# Diamagnetic susceptibility of Be and Mg atoms from Slater orbitals

## Problem

A gas of non-interacting atoms of number density $n_{\rm at}$ = 10¹⁶ cm⁻³ sits in a uniform static field $B$ = 10 T along $z$. The electrons are non-relativistic and the nucleus is a fixed point charge. Every atom is in a non-degenerate $^1S$ ground state, modelled by filled subshells:

- Be ($Z=4$): $1s^2\,2s^2$
- Mg ($Z=12$): $1s^2\,2s^2\,2p^6\,3s^2$

With $\rho=r/a_0$, an orbital of principal quantum number $n$ is a spherical harmonic times the Slater function

$$R(\rho)=N\rho^{\,n-1}e^{-\zeta\rho},\qquad \zeta=\frac{Z-\sigma}{n},\qquad \int_0^\infty R^2\rho^2\,d\rho=1 .$$

The screening constant $\sigma$ follows Slater's rules. The electrons are grouped as $(1s)$, $(2s,2p)$, $(3s)$, and each of the other electrons adds an increment to $\sigma$. The increments are assumed parameters, so the numerical results belong to this model.

| Position of the other electron | Increment |
|---|---|
| same group, for $1s$ | 0.30 |
| same group, for $n\ge 2$ | 0.35 |
| shell $n-1$ | 0.85 |
| shell $n-2$ | 1.00 |
| a shell above $n$ | 0 |

We use SI units, with electron charge $-e$ and mass $m$. The constants are $e$ = 1.6022 × 10⁻¹⁹ C, $m$ = 9.1094 × 10⁻³¹ kg, $a_0$ = 5.2918 × 10⁻¹¹ m, $\mu_0$ = 1.2566 × 10⁻⁶ N/A² and $N_A$ = 6.0221 × 10²³ mol⁻¹.

1. Derive the susceptibility from the energy shift through order $B^2$.
2. Find $\Sigma=\sum_i\langle r_i^2\rangle/a_0^2$ for both atoms by adding the orbital contributions.
3. Find $\Sigma$ for the Slater determinant, including the overlap of the $s$ orbitals.
4. Evaluate the susceptibilities, the energy shifts and the induced moments.
5. Estimate the molar susceptibilities of the two-electron ions Be²⁺ and Mg¹⁰⁺ with a variational $1s$ exponent.

## Solution

### 1. The Langevin formula

Put the origin at the nucleus and choose $\mathbf A=\tfrac12\mathbf B\times\mathbf r=\tfrac12B(-y,x,0)$. Since $\nabla\cdot\mathbf A=0$, the kinetic energy of one electron is

$$\frac{(\mathbf p+e\mathbf A)^2}{2m}=\frac{p^2}{2m}+\frac{eB}{2m}\,l_z+\frac{e^2B^2}{8m}(x^2+y^2),$$

where $l_z=xp_y-yp_x$. Summing over the electrons and adding the spin coupling, with electron $g$ factor $g_s$, gives $H=H_0+H_1+H_2$. Here $H_0$ is the field-free Hamiltonian and

$$H_1=\frac{eB}{2m}(L_z+g_sS_z),\qquad H_2=\frac{e^2B^2}{8m}\sum_i(x_i^2+y_i^2).$$

The ground state $|0\rangle$ has $L=S=0$, so $H_1|0\rangle=0$. Every matrix element $\langle k|H_1|0\rangle$ therefore vanishes, and with them the first- and second-order shifts due to $H_1$. Through order $B^2$ the shift is $\langle0|H_2|0\rangle$.

A state with $L=0$ is spherically symmetric, so the sums of $\langle x_i^2\rangle$, $\langle y_i^2\rangle$ and $\langle z_i^2\rangle$ each equal $a_0^2\Sigma/3$. The energy shift and the induced moment are

$$\Delta E=\frac{e^2B^2a_0^2}{12m}\,\Sigma,\qquad \mu_z=-\frac{\partial\,\Delta E}{\partial B}=-\frac{e^2Ba_0^2}{6m}\,\Sigma. \tag{1}$$

Because $\Sigma>0$, the moment opposes the field. The magnetisation is $M=n_{\rm at}\mu_z$, and the susceptibility is defined by $M=\chi\,(B/\mu_0-M)$. For $|\chi|\ll1$ this becomes $\chi=\mu_0M/B$, which gives the Langevin formula

$$\boxed{\chi=-\frac{\mu_0n_{\rm at}e^2}{6m}\sum_i\langle r_i^2\rangle} \tag{2}$$

The factor $\mu_0e^2a_0^2/6m$ has the unit (N/A²)·C²·m²/kg = m³ and the value 1.65 × 10⁻³⁵ m³, so $\chi$ is a pure number. The molar susceptibility is

$$\chi_{\rm mol}=\frac{N_A}{n_{\rm at}}\,\chi=-K\Sigma,\qquad K=\frac{\mu_0N_Ae^2a_0^2}{6m}, \tag{3}$$

with $K$ = 9.95 × 10⁻⁶ cm³/mol. In the Gaussian convention the susceptibility is the SI value divided by $4\pi$, and the coefficient is $K/4\pi$ = 7.92 × 10⁻⁷ cm³/mol.

### 2. Sum over orbitals

The integral $\int_0^\infty\rho^k e^{-b\rho}d\rho=k!/b^{k+1}$ gives $N^2=(2\zeta)^{2n+1}/(2n)!$ and

$$\langle\rho^2\rangle=\frac{(2n+1)(2n+2)}{4\zeta^2}=\frac{n^2(n+1)(2n+1)}{2\,(Z-\sigma)^2}. \tag{4}$$

For $n=1$ and $\sigma=0$ this is the hydrogenic result $\langle r^2\rangle=3a_0^2/Z^2$.

A $3s$ electron of Mg is screened by one partner in its group, eight electrons with $n=2$ and two with $n=1$. Its screening constant is $\sigma$ = 0.35 + 8 × 0.85 + 2 × 1.00 = 9.15. The same counting and Eq. (4) give the other rows.

| Atom | Group | Electrons | $\sigma$ | $\zeta$ | $\langle r^2\rangle/a_0^2$ per electron |
|---|---|---|---|---|---|
| Be | $1s$ | 2 | 0.30 | 3.700 | 0.2191 |
| Be | $2s$ | 2 | 2.05 | 0.975 | 7.890 |
| Mg | $1s$ | 2 | 0.30 | 11.700 | 0.02192 |
| Mg | $2s,2p$ | 8 | 4.15 | 3.925 | 0.4868 |
| Mg | $3s$ | 2 | 9.15 | 0.950 | 15.51 |

Weighting by the electron numbers gives the orbital sums $\Sigma_0$ = 16.22 for Be and $\Sigma_0$ = 34.96 for Mg. The outer $s$ pair supplies most of each sum: 97.3 % in Be and 88.7 % in Mg.

### 3. Including the overlap

The expectation value of a one-electron operator in a determinant is a sum over orthonormal orbitals. The $2p$ orbitals are orthogonal to each other and to the $s$ orbitals through their angular parts. The $s$ orbitals are nodeless and positive, so they overlap. For two $s$ orbitals $a$ and $b$, with $\nu=n_a+n_b$,

$$O_{ab}=\langle a|b\rangle=\frac{N_aN_b\,\nu!}{(\zeta_a+\zeta_b)^{\nu+1}},\qquad Q_{ab}=\langle a|\rho^2|b\rangle=O_{ab}\,\frac{(\nu+1)(\nu+2)}{(\zeta_a+\zeta_b)^2}.$$

The combinations $\sum_a|a\rangle\,(O^{-1/2})_{ab}$ are orthonormal and give the same normalised determinant. Their values of $\langle\rho^2\rangle$ add up to $\mathrm{tr}(O^{-1/2}QO^{-1/2})=\mathrm{tr}(O^{-1}Q)$. With two spin states per orbital,

$$\Sigma=2\,\mathrm{tr}(O^{-1}Q)+w_p\langle\rho^2\rangle_{2p}, \tag{5}$$

where the number of $p$ electrons $w_p$ is 0 for Be and 6 for Mg.

Label the $s$ orbitals by $n$. For Be, Eq. (5) reads

$$\Sigma=2\,\frac{Q_{11}+Q_{22}-2O_{12}Q_{12}}{1-O_{12}^2}.$$

With $O_{12}$ = 0.1938 and $Q_{12}$ = 0.1773, we obtain $\Sigma$ = 16.71.

For Mg the overlaps are $O_{12}$ = 0.284, $O_{13}$ = 0.00209 and $O_{23}$ = 0.111, and the $3\times3$ trace leads to $\Sigma$ = 35.36. The overlap raises the result above $\Sigma_0$ by 3.0 % for Be and 1.1 % for Mg.

At what distances from the nucleus does $\Sigma$ arise? The plot shows $\rho^2D(\rho)$, where $D$ is the number of electrons per unit $\rho$ for the exponents $\zeta$ tabulated above, so the area under a curve is $\Sigma$ for the determinant and $\Sigma_0$ for the orbital sum. Most of the area lies under the broad peak of the outer $s$ pair, near $\rho$ = 3.1 in Be and 4.2 in Mg, while the eight $n=2$ electrons of Mg give only the narrow peak near $\rho$ = 0.76 and the overlap changes the areas little.

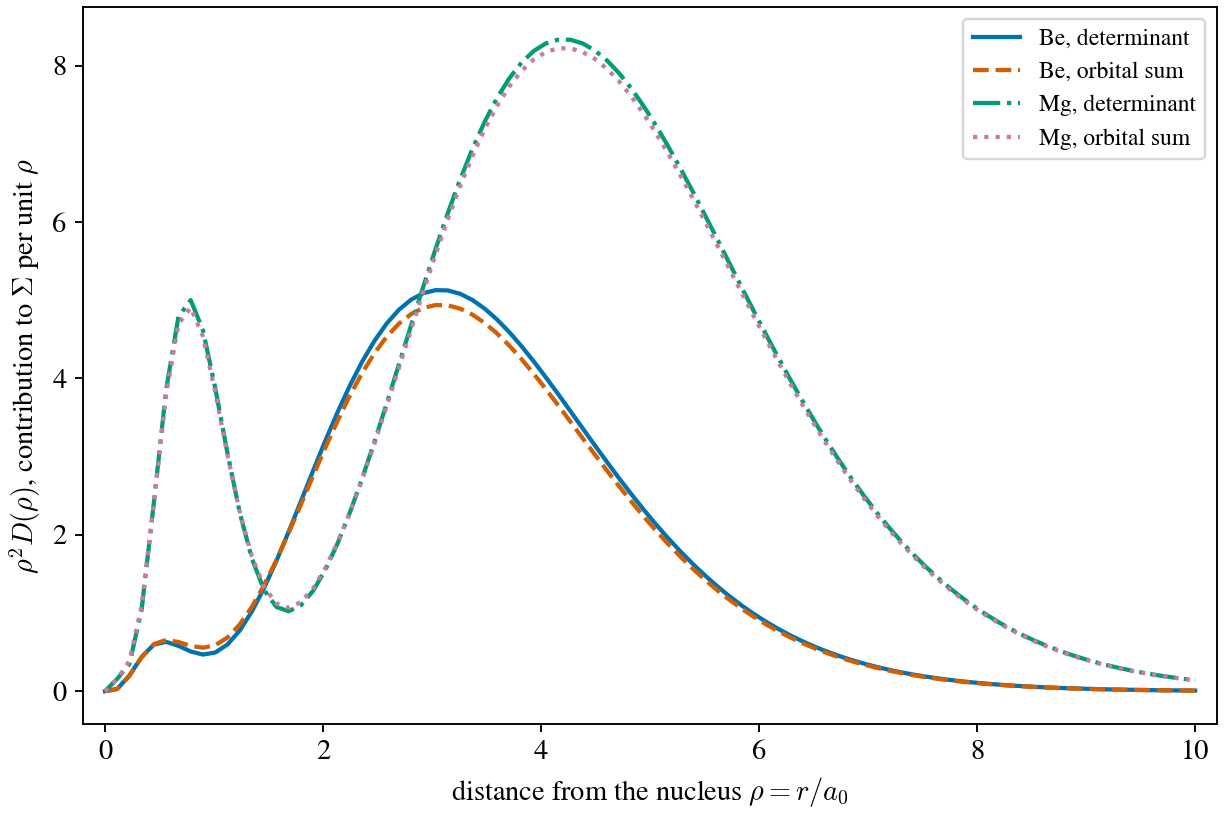

### 4. Susceptibilities, shifts and moments

For Be, Eq. (3) gives

$\chi_{\rm mol}$ = −(9.953 × 10⁻⁶ cm³/mol) × 16.71 = −1.66 × 10⁻⁴ cm³/mol.

The table follows from Eqs. (1)–(3) with the determinant values of $\Sigma$. Moments are in units of $\mu_B=e\hbar/2m$.

| Quantity | Be | Mg |
|---|---|---|
| $\sum_i\langle r_i^2\rangle$ (m²) | 4.68 × 10⁻²⁰ | 9.90 × 10⁻²⁰ |
| $\chi_{\rm mol}$, SI (cm³/mol) | −1.66 × 10⁻⁴ | −3.52 × 10⁻⁴ |
| $\chi_{\rm mol}$, Gaussian (cm³/mol) | −1.32 × 10⁻⁵ | −2.80 × 10⁻⁵ |
| $\chi$ of the gas, SI | −2.76 × 10⁻¹² | −5.84 × 10⁻¹² |
| $\Delta E$ at 10 T (eV) | 6.86 × 10⁻⁸ | 1.45 × 10⁻⁷ |
| $\mu_z/\mu_B$ at 10 T | −2.37 × 10⁻⁴ | −5.01 × 10⁻⁴ |

Both values of $\chi$ satisfy the premise $|\chi|\ll1$ of Eq. (2).

The model Mg atom is 2.12 times as diamagnetic as the model Be atom. Its outer orbital is the larger one: from $2s$ in Be to $3s$ in Mg the numerator of Eq. (4) grows by a factor of 4.20, while $(Z-\sigma)^2$ grows by the smaller factor 2.14.

### 5. The two-electron ions

Put both electrons, in a spin singlet, into one $1s$ orbital with a free exponent $\zeta$. In units of the Hartree energy $E_h=e^2/4\pi\varepsilon_0a_0$, each has kinetic energy $\zeta^2/2$ and nuclear attraction energy $-Z\zeta$.

By Gauss's law, the repulsion energy of one electron at $\rho$ in the charge cloud of the other is $[1-(1+\zeta\rho)e^{-2\zeta\rho}]/\rho$. Its average over the radial density $4\zeta^3\rho^2e^{-2\zeta\rho}$ is $\zeta\,(1-\tfrac14-\tfrac18)=\tfrac58\zeta$. Hence

$$\frac{E(\zeta)}{E_h}=\zeta^2-2Z\zeta+\frac58\,\zeta ,$$

which has its minimum at $\zeta=Z-\tfrac{5}{16}$. Equations (3) and (4) then give

$$\Sigma=\frac{6}{(Z-5/16)^2},\qquad \chi_{\rm mol}=-\frac{6K}{(Z-5/16)^2}.$$

| Ion | $\Sigma$ | $\chi_{\rm mol}$, SI (cm³/mol) | $\chi_{\rm mol}$, Gaussian (cm³/mol) |
|---|---|---|---|
| Be²⁺ | 0.441 | −4.39 × 10⁻⁶ | −3.49 × 10⁻⁷ |
| Mg¹⁰⁺ | 0.0439 | −4.37 × 10⁻⁷ | −3.48 × 10⁻⁸ |

In these models, stripping the atom to its $1s$ pair leaves 2.6 % of the susceptibility of Be and 0.12 % of that of Mg.